# Local time exponent of a Gaussian barrier distribution

Consider a pMOSFET under constant negative gate bias, whose gate-oxide defects capture holes over thermally activated barriers. If the barriers are normally distributed, the threshold shift follows a normal distribution function in $\ln t$, and its local power-law exponent is

$$
n(t)\equiv\frac{d\ln \Delta V_{\rm th}}{d\ln t}=\frac{k_BT}{\sigma}\,\frac{\varphi(z)}{\Phi(z)},\qquad z=\frac{k_BT\ln(t/\tau_0)-\mu}{\sigma}.
$$

This exponent falls strictly with time. A constant power law fitted to such a curve therefore overestimates the degradation after the fitted window. Both statements are derived below.

## Conventions

- $\Delta V_{\rm th}$ is the magnitude of the threshold shift, averaged over many defects. It is positive.
- $t$ is the time since the start of stress.
- $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ is the standard normal density, and $\Phi(z)=\int_{-\infty}^{z}\varphi(u)\,du=\tfrac12\left[1+\operatorname{erf}(z/\sqrt2)\right]$ is its distribution function.
- $\ln$ is the natural logarithm.

## Premises

1. Gate bias and temperature $T$ are constant during stress, and every defect is neutral at $t=0$.
2. Each defect can capture one hole and does not emit it during stress. Its mean capture time is $\tau(E)=\tau_0e^{E/k_BT}$, where $E$ is its barrier and $\tau_0$ is common to all defects.
3. The barriers are normally distributed with mean $\mu$ and standard deviation $\sigma$. The density is $g(E)=\varphi\big((E-\mu)/\sigma\big)/\sigma$ on the whole real line.
4. The mean contribution of a charged defect to the shift does not depend on its barrier. The shift with all defects charged is $A$.
5. Threshold rule: a defect counts as charged at time $t$ if $\tau(E)\le t$, and as neutral otherwise.

The parameters $\mu$, $\sigma$, $\tau_0$ and $A$ do not depend on time. Premise 5 is replaced by first-order kinetics in a later section, so that its effect can be calculated.

## Step 1: from barriers to the threshold shift

Because the exponential is increasing, the condition $\tau(E)\le t$ is equivalent to

$$
E\le E_t,\qquad E_t=k_BT\ln\frac{t}{\tau_0}.
$$

The energy $E_t$ is a front that moves up through the barrier distribution in proportion to $\ln t$. All defects below it are charged. By premise 4 the shift is $A$ times the charged fraction:

$$
\Delta V_{\rm th}(t)=A\int_{-\infty}^{E_t}g(E)\,dE .
$$

Substitute $u=(E-\mu)/\sigma$, so that $dE=\sigma\,du$. The factor $\sigma$ cancels the one in $g$, and the upper limit becomes $z=(E_t-\mu)/\sigma$. Hence

$$
\Delta V_{\rm th}(t)=A\,\Phi(z).
$$

The variable $z$ is the position of the front relative to the mean barrier, in units of the standard deviation.

## Step 2: the local exponent

For a power law $\Delta V_{\rm th}=Ct^{\,n}$ with constant $C$ and $n$, the derivative $d\ln\Delta V_{\rm th}/d\ln t$ equals $n$ at every time. The same derivative defines the local exponent of any positive, differentiable curve.

Here $\ln\Delta V_{\rm th}=\ln A+\ln\Phi(z)$. The amplitude $A$ is constant and drops out on differentiation. The chain rule gives

$$
n=\frac{1}{\Phi(z)}\,\frac{d\Phi}{dz}\,\frac{dz}{d\ln t}.
$$

The two derivatives are $d\Phi/dz=\varphi(z)$ and $dz/d\ln t=k_BT/\sigma$. With the abbreviations

$$
\varepsilon=\frac{k_BT}{\sigma},\qquad h(z)=\frac{\varphi(z)}{\Phi(z)},
$$

the result is

$$
n=\varepsilon\,h(z).
$$

At $z=0$, where half of the defects are charged, $\varphi(0)=1/\sqrt{2\pi}$ and $\Phi(0)=\tfrac12$. The exponent there is $n=\varepsilon\sqrt{2/\pi}$.

## Step 3: the exponent falls strictly with time

Since $\varphi'(z)=-z\varphi(z)$, the quotient rule gives

$$
h'(z)=\frac{-z\varphi\,\Phi-\varphi^2}{\Phi^2}=-h(z)\,[z+h(z)].
$$

The sign of $h'$ depends on $z+h$. To find it, define

$$
G(z)=z\,\Phi(z)+\varphi(z),
$$

so that $z+h=G/\Phi$. The derivative is

$$
G'(z)=\Phi(z)+z\varphi(z)-z\varphi(z)=\Phi(z)>0 .
$$

So $G$ is strictly increasing. Its limit at $z\to-\infty$ is zero: for $z<0$,

$$
|z|\,\Phi(z)\le\int_{-\infty}^{z}|u|\,\varphi(u)\,du=\varphi(z)\to0 .
$$

A strictly increasing function that starts from zero is positive. Therefore $G(z)>0$, hence $z+h(z)>0$ and $h'(z)<0$ for every real $z$. In terms of time,

$$
\frac{dn}{d\ln t}=\varepsilon^2h'(z)=-n\,(n+\varepsilon z)<0 .
$$

The curve of $\ln\Delta V_{\rm th}$ against $\ln t$ is thus strictly concave.

## Step 4: why a fitted power law overestimates later degradation

**Extrapolation with the local exponent.** For $t_2>t_1$, integrate the definition of $n$:

$$
\ln\frac{\Delta V_{\rm th}(t_2)}{\Delta V_{\rm th}(t_1)}=\int_{\ln t_1}^{\ln t_2}n\,d\ln t<n(t_1)\ln\frac{t_2}{t_1}.
$$

The inequality holds because $n<n(t_1)$ after $t_1$. A power law that continues with the exponent at $t_1$ lies above the model.

**Extrapolation of a least-squares fit.** Take at least three distinct times and fit a straight line, with equal weights, to $f=\ln\Delta V_{\rm th}$ as a function of $x=\ln t$. Let $r(x)$ be $f(x)$ minus the fitted line, and $r_i=r(x_i)$. The normal equations are

$$
\sum_i r_i=0,\qquad \sum_i x_ir_i=0,
$$

and therefore $\sum_i(x_i-c)\,r_i=0$ for any constant $c$.

The function $r$ is strictly concave, because subtracting a line leaves the curvature unchanged. A strictly concave function has at most two zeros, so the residuals at three or more points cannot all vanish. As their sum is zero, some are positive and some are negative.

Now suppose that $r(x_*)\ge0$ at some $x_*$ after the last data point. By concavity the set where $r\ge0$ is an interval. It contains $x_*$ and at least one data point, so every data point with a negative residual lies to the left of every data point with a non-negative one. Choose $c$ between these two groups. Each product $(x_i-c)\,r_i$ is then non-negative, and some are positive, so their sum is positive. This contradicts the normal equations.

Hence $r(x_*)<0$: the fitted power law lies above the model at every time after the fitted window.

**Consequence for lifetime.** The fitted exponent is positive because the data increase with time. Let the model reach a failure criterion at a time after the window. The fitted law is already above the criterion at that time, so it crossed the criterion earlier. The projected lifetime is too short.

## Step 5: temperature acts twice

The prefactor $k_BT/\sigma$ suggests an exponent proportional to temperature. But $T$ also moves the front. Let $\Lambda=\ln(t/\tau_0)$, so that $z=\varepsilon\Lambda-\mu/\sigma$. With $t$, $\mu$, $\sigma$ and $\tau_0$ held fixed,

$$
\frac{\partial n}{\partial\varepsilon}=h+\varepsilon h'\Lambda=h\,[1-\varepsilon\Lambda(z+h)].
$$

Since $\varepsilon$ is proportional to $T$, multiplication by $\varepsilon/n=1/h$ gives

$$
\frac{\partial\ln n}{\partial\ln T}=1-\varepsilon\Lambda\,(z+h).
$$

The first term comes from the prefactor, the second from the shift of $z$. For $t>\tau_0$ the second term is negative, and the exponent falls on heating wherever $\varepsilon\Lambda(z+h)>1$.

## Step 6: replacing the threshold rule by first-order kinetics

Under first-order capture, a defect with barrier $E$ is charged with probability $1-e^{-t/\tau(E)}$. The charged fraction becomes

$$
P(t)=\int_{-\infty}^{\infty}g(E)\left[1-e^{-t/\tau(E)}\right]dE .
$$

Write the bracket as $\int_0^{t/\tau(E)}e^{-x}\,dx$. The condition $x\le t/\tau(E)$ is equivalent to $E\le E_t-k_BT\ln x$. The integrand is non-negative, so the order of integration may be exchanged. Integrating over $E$ first, and then setting $x=e^w$, gives

$$
P(t)=\int_{-\infty}^{\infty}e^{\,w-e^w}\,\Phi(z-\varepsilon w)\,dw .
$$

This is an average of the threshold result over a spread of front positions. Differentiation under the integral is allowed because $\varphi$ is bounded and the weight $e^{w-e^w}$ is integrable. The exponent is

$$
n_1(t)=\varepsilon\,\frac{\int e^{\,w-e^w}\varphi(z-\varepsilon w)\,dw}{\int e^{\,w-e^w}\Phi(z-\varepsilon w)\,dw},
$$

with both integrals over the real line.

Two properties follow.

- **The exponent still never rises.** Step 3 shows that $\ln\Phi$ is concave, and $w-e^w$ is concave too. The integrand of $P$ is therefore log-concave jointly in $z$ and $w$. By Prékopa's theorem, its integral over $w$ is log-concave in $z$. Since $z$ is linear in $\ln t$, $n_1$ does not increase with time.
- **The exponent stays below one.** With $y=t/\tau(E)$, the local exponent of a single defect's charging probability is $y/(e^y-1)$, which is less than 1 because $e^y>1+y$. The exponent $n_1$ is a weighted mean of these values. The threshold formula has no such bound: $h>-z$ gives $n>1$ for $z<-1/\varepsilon$. There the two descriptions disagree.

## Numerical illustration: a model SiON pMOSFET

The stress temperature is 125 °C, and the stress runs from 1 s to 10000 s. The following parameters are assumed for a model transistor:

- mean barrier $\mu=$ 1.4 eV
- standard deviation $\sigma=$ 0.3 eV
- time prefactor $\tau_0=$ 10⁻¹² s
- full shift $A=$ 100 mV

All results below belong to this model.

The thermal energy is $k_BT=$ 34.3 meV, so $\varepsilon=$ 0.114. At 1 s the front is at $E_t=$ 0.948 eV, and at 10000 s it is at 1.26 eV. The Gaussian places a fraction 1.5 × 10⁻⁶ of the defects at negative barriers. This is less than a thousandth of the charged fraction at 1 s.

For the fit, take the five times in the table below, equally spaced in $\ln t$, with geometric mean $t_c=$ 100 s. Let $x_i=\ln(t_i/t_c)$ and $y_i=\ln\Phi(z_i)$. Because $\sum_ix_i=0$, the normal equations give

$$
p=\frac{\sum_i x_iy_i}{\sum_i x_i^2},\qquad \bar y=\frac15\sum_i y_i,\qquad \Delta V_{\rm fit}(t)=A\,e^{\bar y}\left(\frac{t}{t_c}\right)^{p}.
$$

The fitted exponent is $p=$ 0.173.

| $t$ (s) | $z$ | $\Delta V_{\rm th}$ (mV) | local $n$ | fitted power law (mV) |
|---|---|---|---|---|
| 1 | −1.51 | 6.60 | 0.222 | 6.97 |
| 10 | −1.24 | 10.7 | 0.197 | 10.4 |
| 100 | −0.980 | 16.4 | 0.173 | 15.5 |
| 1000 | −0.717 | 23.7 | 0.149 | 23.1 |
| 10000 | −0.453 | 32.5 | 0.127 | 34.3 |

The local exponent falls from 0.222 to 0.127 within the window, and the single fitted value lies between them.

**Projection.** At 3 × 10⁸ s the model gives a shift of 76.6 mV with a local exponent of 0.0458. The fitted power law gives 205 mV. That exceeds the full shift $A$, which the model cannot pass because $\Phi<1$.

**Lifetime.** Take a shift of $A/2$ as the failure criterion. The model reaches it at $z=0$, that is at $t=\tau_0e^{\mu/k_BT}=$ 5.26 × 10⁵ s. The fitted law reaches it at

$$
t=t_c\exp\!\left(\frac{-\ln2-\bar y}{p}\right),
$$

which is 8.75 × 10⁴ s. The power law shortens the projected lifetime by a factor of 6.02.

After the last fitted point, the model curve bends away below the straight line of the power law and reaches the failure criterion later. Plotted on logarithmic axes are the model shift $A\,\Phi(z)$ and the power law fitted to its five marked values, at 125 °C with $\mu=$ 1.4 eV, $\sigma=$ 0.3 eV, $\tau_0=$ 10⁻¹² s and $A=$ 100 mV held fixed.

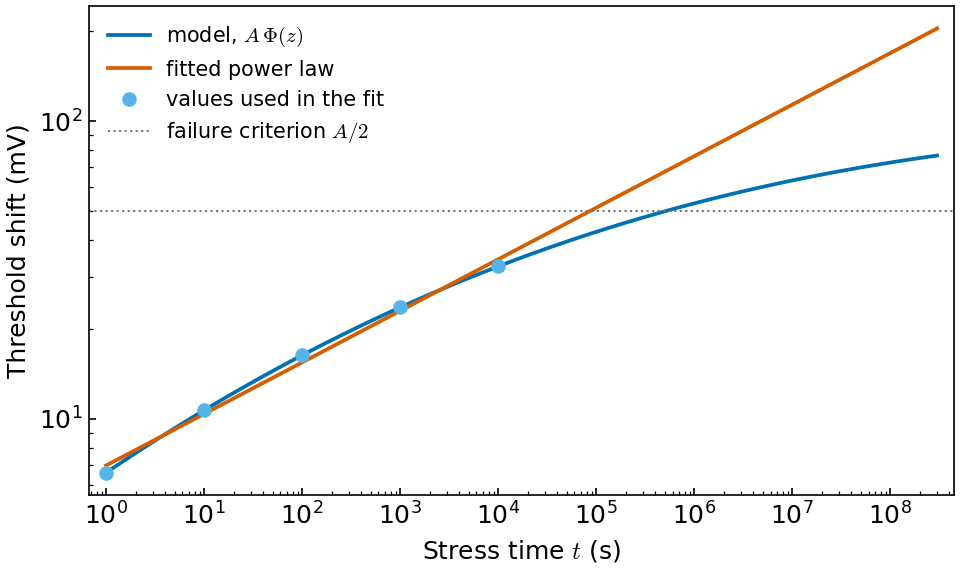

**Temperature.** The logarithmic derivative $\partial\ln n/\partial\ln T$ is −0.383 at 1 s and −1.75 at 10000 s. It is negative at both times, so a small rise in temperature lowers the local exponent there, despite the prefactor $k_BT/\sigma$.

**Threshold rule.** First-order kinetics gives $n_1=$ 0.212 at 1 s and 0.120 at 10000 s, against 0.222 and 0.127 from the threshold formula. At both times the two exponents differ by less than a tenth.